\section*{The question}

I divide the two bonding electrons of a model LiH molecule between its atoms by orthogonalising the H $1s$ and Li $2s$ pre-natural orbitals and counting the electrons in the resulting orthonormal pair. The orthogonalisation moves the orbitals as little as it can, with the occupancy of each as the price of moving it. In which direction, and by how much, does the charge $q$ on lithium shift if I change (a) the weights at fixed wavefunction, (b) the polarity of the bond, (c) the overlap, or (d) the bond to a fully ionic one? For each change I first reason out a sign and a size, and then calculate.

\section*{The weighted minimum}

Let the functions $\chi_i$ be real, normalised and linearly independent, so that their overlap matrix $S_{ij}=\langle\chi_i|\chi_j\rangle$ is positive definite. I seek an orthonormal set $\phi_j=\sum_i\chi_iT_{ij}$ in the same space, which requires $T^{\mathsf T}ST=1$. With fixed positive weights collected in $W=\mathrm{diag}(w_i)$, the quantity to minimise is
\begin{equation}
D=\sum_i w_i\|\phi_i-\chi_i\|^2=2\,\mathrm{tr}\,W-2\,\mathrm{tr}(WST).
\end{equation}
All matrix roots below are the positive definite ones. Every admissible $T$ has the form $S^{-1/2}U$ with $U$ orthogonal. I define $M=(WSW)^{1/2}$ and $Q=S^{1/2}WM^{-1}$; multiplying out shows that $Q^{\mathsf T}Q=1$ and $WS^{1/2}=MQ^{\mathsf T}$. If $M$ has eigenvalues $m_a>0$ and orthonormal eigenvectors $v_a$, then
\begin{equation}
\mathrm{tr}(WST)=\mathrm{tr}(MQ^{\mathsf T}U)=\sum_a m_a\,v_a^{\mathsf T}Q^{\mathsf T}Uv_a\le\sum_a m_a ,
\end{equation}
because the scalar product of two unit vectors cannot exceed 1. Equality requires $Q^{\mathsf T}Uv_a=v_a$ for every $a$, that is $U=Q$. The unique minimum is therefore
\begin{equation}\label{eq:T}
T=W(WSW)^{-1/2},\qquad D_{\min}=2\,\mathrm{tr}(W-M).
\end{equation}
A common positive factor in the weights cancels from $T$, so scaling all weights together changes no orbital and no charge. Equal weights give L\"owdin's $T=S^{-1/2}$, which is the Carlson--Keller theorem.

\section*{Two orbitals}

I order the pair as (H, Li), take its overlap $s$ between 0 and 1, and write
\begin{equation}
s=\sin\gamma,\quad c=\cos\gamma,\quad r=\frac{w_{\rm Li}}{w_{\rm H}},\quad \rho=\sqrt{1+2rc+r^2},
\end{equation}
with $0<\gamma<\pi/2$ and all angles in radians. As vectors in a plane, $\chi_{\rm H}$ and $\chi_{\rm Li}$ enclose the angle $\pi/2-\gamma$, so $\gamma$ is the angle by which the pair must be opened.

The free scale lets me take $W=\mathrm{diag}(1,r)$. Then $\det M=rc$ and $(\mathrm{tr}\,M)^2=\mathrm{tr}(M^2)+2\det M=\rho^2$. The Cayley--Hamilton theorem gives $\rho M=WSW+rc\,1$, and hence
\begin{equation}\label{eq:pair}
M=\frac1\rho\begin{pmatrix}1+rc&rs\\ rs&r(r+c)\end{pmatrix},\qquad
T=\frac1{c\rho}\begin{pmatrix}r+c&-s\\ -rs&1+rc\end{pmatrix}.
\end{equation}
The rows of $ST$ are the components of the old orbitals along the new ones:
\begin{equation}\label{eq:ST}
ST=\frac1\rho\begin{pmatrix}1+rc&rs\\ s&r+c\end{pmatrix}
=\begin{pmatrix}\cos\theta_{\rm H}&\sin\theta_{\rm H}\\ \sin\theta_{\rm Li}&\cos\theta_{\rm Li}\end{pmatrix}.
\end{equation}
This defines the angles through which the two orbitals turn away from each other. The addition formulas and the ratio of the sines give
\begin{equation}\label{eq:balance}
\theta_{\rm H}+\theta_{\rm Li}=\gamma,\qquad w_{\rm H}\sin\theta_{\rm H}=w_{\rm Li}\sin\theta_{\rm Li}.
\end{equation}
The overlap fixes the total turn, and the weights share it out so that the heavier orbital turns less. To first order in $\gamma$ the sines may be replaced by the angles, which gives the rule I use for estimates:
\begin{equation}\label{eq:lever}
\theta_{\rm H}\simeq\gamma\,\frac{r}{1+r}.
\end{equation}
For the calculations I read $\theta_{\rm H}=\arg(1+re^{i\gamma})$ from Eq.~\eqref{eq:ST} and differentiate:
\begin{equation}\label{eq:dtheta}
k\equiv\frac{\partial\theta_{\rm H}}{\partial\ln r}=\frac{rs}{\rho^2},\qquad
\frac{\partial\theta_{\rm H}}{\partial\gamma}=\frac{r(r+c)}{\rho^2}.
\end{equation}

\section*{The model molecule}

I treat the Li $1s$ pair as a closed core that screens the nuclear charge to $+1$, and leave it out of the set to be orthogonalised. Each atom carries one normalised Slater function,
\begin{equation}
\chi_{\rm H}=\sqrt{\frac{\zeta_{\rm H}^3}{\pi}}\,e^{-\zeta_{\rm H}x_{\rm H}},\qquad
\chi_{\rm Li}=\sqrt{\frac{\zeta_{\rm Li}^5}{3\pi}}\,x_{\rm Li}\,e^{-\zeta_{\rm Li}x_{\rm Li}},
\end{equation}
where $x_{\rm H}$ and $x_{\rm Li}$ are the distances from the nuclei. Lengths are in Bohr radii and charges in units of the elementary charge. I assume the exponents $\zeta_{\rm H}=1.0$ and $\zeta_{\rm Li}=0.65$ and the bond length $d=3.0$, so all numbers below belong to this model.

In the coordinates $\xi=(x_{\rm H}+x_{\rm Li})/d$ and $\eta=(x_{\rm H}-x_{\rm Li})/d$ the volume element is $2\pi(d/2)^3(\xi^2-\eta^2)\,d\xi\,d\eta$. Expanding $(\xi-\eta)(\xi^2-\eta^2)$ in the overlap integral gives
\begin{equation}\label{eq:s}
s=\frac{d^4}{8}\sqrt{\frac{\zeta_{\rm H}^3\zeta_{\rm Li}^5}{3}}\,\bigl(A_3B_0-A_2B_1-A_1B_2+A_0B_3\bigr).
\end{equation}
Here $A_n=\int_1^\infty\xi^ne^{-a\xi}d\xi$ and $B_n=\int_{-1}^1\eta^ne^{-b\eta}d\eta$, with $a=d(\zeta_{\rm H}+\zeta_{\rm Li})/2$ and $b=d(\zeta_{\rm H}-\zeta_{\rm Li})/2$. I find $s=0.477$ and $\gamma=0.497$.

Both valence electrons occupy the bond orbital
\begin{equation}
\psi=\frac{\chi_{\rm H}+\lambda\chi_{\rm Li}}{\sqrt N},\qquad N=1+2\lambda s+\lambda^2,\qquad 0\le\lambda<1,
\end{equation}
and I assume $\lambda=0.4$. In the plane, $\psi$ lies at an angle $\beta$ from $\chi_{\rm H}$ towards $\chi_{\rm Li}$, with $\tan\beta=\lambda c/(1+\lambda s)$.

By pre-natural orbitals I mean the eigenfunctions of the spherically averaged one-centre blocks of the density operator $2|\psi\rangle\langle\psi|$. With one $s$ function per atom these are $\chi_{\rm H}$ and $\chi_{\rm Li}$ themselves, and their occupancies $p_i=2\langle\chi_i|\psi\rangle^2$ are
\begin{equation}
p_{\rm H}=\frac{2(1+\lambda s)^2}{N}=2\cos^2\beta,\qquad
p_{\rm Li}=\frac{2(\lambda+s)^2}{N}=2\sin^2(\beta+\gamma).
\end{equation}
Occupancy weighting means $w_i=p_i$, held fixed during the minimisation, so that
\begin{equation}\label{eq:r}
r=\left(\frac{\lambda+s}{1+\lambda s}\right)^2<1 .
\end{equation}
The model has $p_{\rm H}=1.840$, $p_{\rm Li}=0.998$ and $r=0.542$. These occupancies add up to more than 2, so they cannot serve as atomic populations.

In the orthonormal frame $\psi$ lies at the angle $\Phi=\beta+\theta_{\rm H}$ from $\phi_{\rm H}$. The populations $n_{\rm H}=2\cos^2\Phi$ and $n_{\rm Li}=2\sin^2\Phi$ do add up to 2, and the charge on lithium is
\begin{equation}\label{eq:q}
q=1-n_{\rm Li}=\cos2\Phi,\qquad \delta q=-G\,\delta\Phi,\qquad G=2\sin2\Phi,
\end{equation}
where $\delta$ marks a first-order change. Since $0\le\beta<\pi/2-\gamma$ and $0<\theta_{\rm H}<\gamma$, the angle $\Phi$ lies between 0 and $\pi/2$, and $G$ is positive. Every question of sign thus becomes a question about one angle: whatever increases $\Phi$ lowers $q$.

My reference state has $\theta_{\rm H}=0.173$, $\theta_{\rm Li}=0.324$ and $\beta=0.287$, which give $q=0.605$, $G=1.59$ and $k=0.115$. Its weighted distance is $D_{\min}=2p_{\rm H}(1+r-\rho)=0.159$.

\section*{(a) Changing the weights at fixed wavefunction}

\emph{Reasoning.} I keep $\psi$ and $s$, and treat $r$ as a free parameter. Raising $r$ makes the lithium orbital dearer to move, so by Eq.~\eqref{eq:balance} hydrogen takes more of the turn. Then $\phi_{\rm Li}$ stays closer to $\chi_{\rm Li}$, and thereby closer to $\psi$, and collects more electrons. The charge must fall. For the size I multiply the change of angle from Eq.~\eqref{eq:lever} by $-G$, and expect $\Delta q\approx-0.134$ on doubling $r$ and $\Delta q\approx0.110$ on halving it.

\emph{Calculation.} The angle $\beta$ does not involve the weights, so Eqs.~\eqref{eq:dtheta} and \eqref{eq:q} give
\begin{equation}
\frac{\partial q}{\partial\ln r}=-Gk=-\frac{Gs}{2c+r+1/r}<0 .
\end{equation}
Because $G\le2$ and $r+1/r\ge2$, the magnitude of this slope cannot exceed $s/(1+c)=\tan(\gamma/2)$, here 0.254. The sensitivity to the weights therefore vanishes with the overlap. At the reference state the slope is $-0.183$. Evaluating Eq.~\eqref{eq:q} in full, I obtain $\Delta q=-0.144$ for doubling and $\Delta q=0.104$ for halving. The two differ in size because the slope itself varies, from $-0.118$ at half the reference ratio to $-0.225$ at twice that ratio.

At $r=1$ each orbital turns through $\gamma/2$, and I recover the L\"owdin charge
\begin{equation}
q_{\rm L}=\cos(2\beta+\gamma)=\frac{c(1-\lambda^2)}{N}=0.479.
\end{equation}
For $w_{\rm H}\gg w_{\rm Li}$ the hydrogen orbital comes to rest, since $\sin\theta_{\rm H}=rs/\rho<rs$. The limit $r\to0$ of Eq.~\eqref{eq:pair} is
\begin{equation}
\phi_{\rm H}=\chi_{\rm H},\qquad \phi_{\rm Li}=\frac{\chi_{\rm Li}-s\chi_{\rm H}}{c},
\end{equation}
which is Schmidt orthogonalisation with hydrogen taken first. Hydrogen then keeps its whole pre-natural occupancy, and $q_{\rm S}=p_{\rm H}-1=0.840$. The opposite limit, $r\to\infty$, leaves lithium unmoved and gives $q=1-p_{\rm Li}=0.002$.

The weights can thus move the charge of one and the same wavefunction across an interval of width $p_{\rm H}+p_{\rm Li}-2=0.838$, the excess of the pre-natural occupancies over the electron count. As $q$ decreases monotonically with $r$, and Eq.~\eqref{eq:r} puts $r$ between 0 and 1, occupancy weighting obeys $q_{\rm L}<q<q_{\rm S}$.

\section*{(b) Changing the polarity}

\emph{Reasoning.} I raise $\lambda$ to 0.5 at fixed overlap and let the weights follow the occupancies. The bond orbital turns towards lithium, so $\beta$ grows and $q$ falls. The added vector $\Delta\lambda\,\chi_{\rm Li}$ has the component $\Delta\lambda\cos(\beta+\gamma)=c\,\Delta\lambda/\sqrt N$ perpendicular to $\psi$, and it is added to a vector of length $\sqrt N$. The turn is therefore about $c\,\Delta\lambda/N$, which means $\Delta q\approx-0.091$. At the same time lithium gains weight and hydrogen loses it, and by (a) this lowers $q$ further. I expect my estimate to have the right sign and to fall short.

\emph{Calculation.} The two routes from $\lambda$ to $\Phi$ are
\begin{equation}
\frac{\partial\beta}{\partial\lambda}=\frac cN,\qquad
\frac{\partial\ln r}{\partial\lambda}=\frac{2c^2}{(\lambda+s)(1+\lambda s)} .
\end{equation}
Adding them with the factor $k$ on the second, and using $\sqrt{p_{\rm H}p_{\rm Li}}=2(\lambda+s)(1+\lambda s)/N$, I get
\begin{equation}
\frac{\partial q}{\partial\lambda}=-\frac{Gc}{N}\,f,\qquad f=1+\frac{4kc}{\sqrt{p_{\rm H}p_{\rm Li}}}>1 .
\end{equation}
The factor $f$ is the amplification caused by the moving weights: the atom that gains occupancy also gains the right to keep more of its orbital. At the reference state $f=1.30$ and the slope is $-1.18$. The full change is $\Delta q=-0.117$, against $-0.089$ if I freeze the weights at their reference values. Lowering $\lambda$ to 0.3 reverses both routes and gives $\Delta q=0.117$.

\section*{(c) Changing the overlap}

\emph{Reasoning.} At fixed $\lambda$ the bond length and the exponents enter the charge through $s$. Stretching the bond to $d=3.5$ lowers the overlap of Eq.~\eqref{eq:s} to 0.424. Making the hydrogen orbital more diffuse, with $\zeta_{\rm H}=0.8$ at the original bond length, raises it to 0.581.

To find the direction of the response I look at the two ends of the range. At $s=0$ nothing needs orthogonalising, and $q=q_*=(1-\lambda^2)/(1+\lambda^2)=0.724$. As $s\to1$ the two functions merge and their weights become equal, so $\beta\to0$, $\theta_{\rm H}\to\pi/4$ and $q\to0$. The mean slope over the whole range is $-q_*$. From it I predict that stretching raises the charge, by about 0.038, and that the diffuse hydrogen orbital lowers it, by about 0.075.

\emph{Calculation.} The end points do not settle the local sign, because a larger overlap pulls $\psi$ towards $\chi_{\rm H}$ while it increases the turn that $\chi_{\rm H}$ has to make. Differentiating $\beta$, $\theta_{\rm H}$ and Eq.~\eqref{eq:r}, I find
\begin{equation}\label{eq:three}
\frac{d\Phi}{d\gamma}=-\frac{\lambda(\lambda+s)}{N}+\frac{r(r+c)}{\rho^2}+\frac{2kc(1-\lambda^2)}{(\lambda+s)(1+\lambda s)},\qquad
\frac{\partial q}{\partial s}=-\frac Gc\,\frac{d\Phi}{d\gamma}.
\end{equation}
The first term is the motion of $\psi$, the second is hydrogen's share of the additional turn, and the third comes from the weights becoming more nearly equal. The third is positive for $\lambda<1$. The first two add up to
\begin{equation}\label{eq:two}
\frac12\left[\frac{1-\lambda^2}{N}-\frac{1-r^2}{\rho^2}\right].
\end{equation}
Since $\rho^2\ge c(1+r)^2$ and $r<1$, inserting Eq.~\eqref{eq:r} gives
\begin{equation}
\frac{1-r^2}{\rho^2}\le\frac{1-r}{c(1+r)}=\frac{c(1-\lambda^2)}{(1+\lambda^2)(1+s^2)+4\lambda s}<\frac{1-\lambda^2}{N}.
\end{equation}
The last step uses $c<1$ and the fact that the long denominator exceeds $N$. Expression~\eqref{eq:two} is therefore positive, and $q$ falls with increasing overlap throughout $0<s<1$, $0\le\lambda<1$.

At the reference state the three terms are $-0.228$, $0.343$ and $0.163$, and $\partial q/\partial s=-0.504$. The full changes are $\Delta q=0.025$ for the stretch and $\Delta q=-0.059$ for the diffuse orbital. Both are smaller in magnitude than my estimates, because the local slope is flatter than the mean slope.

At $s=0$ the slope vanishes altogether. There $r=\lambda^2$ and $k=0$, and the first two terms of Eq.~\eqref{eq:three} become $-\lambda^2/(1+\lambda^2)$ and $+\lambda^2/(1+\lambda^2)$. The occupancy-weighted charge thus has no term linear in the overlap, whereas $q_{\rm L}$ starts with the slope $-2\lambda(1-\lambda^2)/(1+\lambda^2)^2$.

The overlap $s$ runs over its whole range in the figure, where I plot the charge on lithium at fixed $\lambda=0.4$ for occupancy weights, equal weights and the Schmidt limit, and mark the reference value $s=0.477$. All three curves start from $q_*=0.724$, after which $q_{\rm S}$ rises to 1 and $q_{\rm L}$ falls to 0, so even the sign of the response to the overlap depends on the weights. The occupancy-weighted charge starts flat and stays between the other two until it joins $q_{\rm L}$ as $s\to1$.

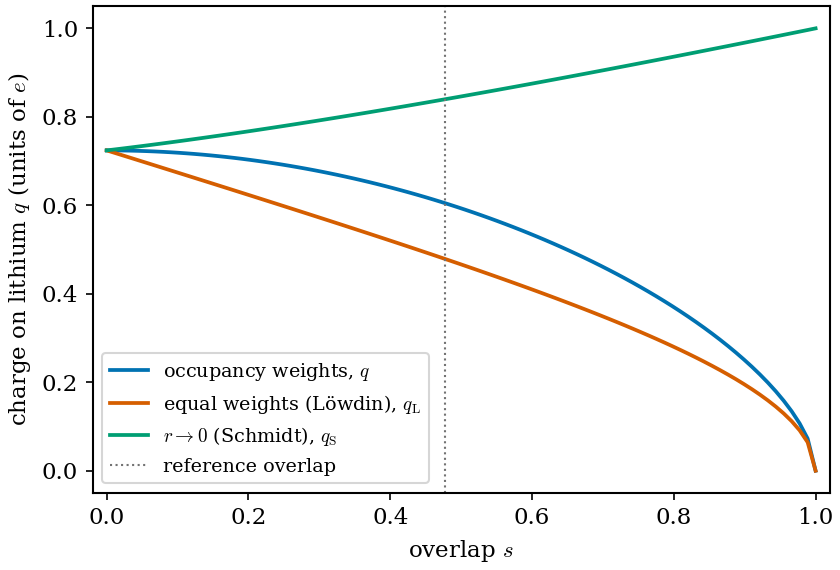

\section*{(d) Making the bond fully ionic}

\emph{Reasoning.} I set $\lambda=0$ at the reference overlap, so that both electrons occupy $\chi_{\rm H}$. By (b) the charge rises, but it should stop short of 1. Through the overlap the lithium function still has the occupancy $2s^2$, so $r=s^2$ and the hydrogen orbital still has to turn. To leading order in $s$, Eq.~\eqref{eq:lever} gives $\theta_{\rm H}\simeq s^3$. I expect a residual population of about $2s^6=0.024$ on lithium.

\emph{Calculation.} With $\beta=0$, Eq.~\eqref{eq:ST} gives
\begin{equation}
n_{\rm Li}=2\sin^2\theta_{\rm H}=\frac{2s^6}{1+2s^2c+s^4}=0.016,
\end{equation}
so my estimate is an upper bound, and $q=0.984$. Equal weights would leave $2\sin^2(\gamma/2)=1-c=0.121$ electrons on lithium, 7.5 times as many. Occupancy weighting reduces the population that orthogonalisation assigns to the bare cation from second order in the overlap to sixth order, and the Schmidt limit removes it.

\section*{Comparing the responses}

In the table each row starts from the reference state, $q=0.605$. The reasoned entries follow from the estimates above, with Eq.~\eqref{eq:lever} used for all four changes of weight. The linear entries are the reference slopes multiplied by $\Delta\ln r$, $\Delta\lambda$ or $\Delta s$; I omit them for the two limiting cases. The full entries come from $q=\cos2\Phi$.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Change & $\Delta q$, reasoned & $\Delta q$, linear & $\Delta q$, full & new $q$\\
\hline
$r$ doubled & $-0.134$ & $-0.127$ & $-0.144$ & $0.461$\\
$r$ halved & $0.110$ & $0.127$ & $0.104$ & $0.709$\\
$r=1$ (L\"owdin) & $-0.117$ & $-0.112$ & $-0.126$ & $0.479$\\
$r\to0$ (Schmidt) & $0.278$ & -- & $0.235$ & $0.840$\\
$\lambda=0.5$ & $-0.091$ & $-0.118$ & $-0.117$ & $0.488$\\
$\lambda=0.3$ & $0.091$ & $0.118$ & $0.117$ & $0.722$\\
$d=3.5$ & $0.038$ & $0.027$ & $0.025$ & $0.630$\\
$\zeta_{\rm H}=0.8$ & $-0.075$ & $-0.052$ & $-0.059$ & $0.546$\\
$\lambda=0$ & $0.371$ & -- & $0.379$ & $0.984$\\
\hline
\end{tabular}
\end{center}

In every row the reasoning gives the right sign, and the size to within a factor of 2. Replacing occupancy weights by equal weights, which leaves the electron density untouched, shifts the charge more than either change of overlap does.

The sign of the response to stretching rests on the premise of fixed $\lambda$. Solving Eq.~\eqref{eq:q} for the mixing coefficient that restores the reference charge at $d=3.5$, I find $\lambda=0.421$. Since $q$ decreases monotonically with $\lambda$, the stretched model molecule has a smaller lithium charge than the reference one if the stretch is accompanied by a rise in $\lambda$ of more than 0.021.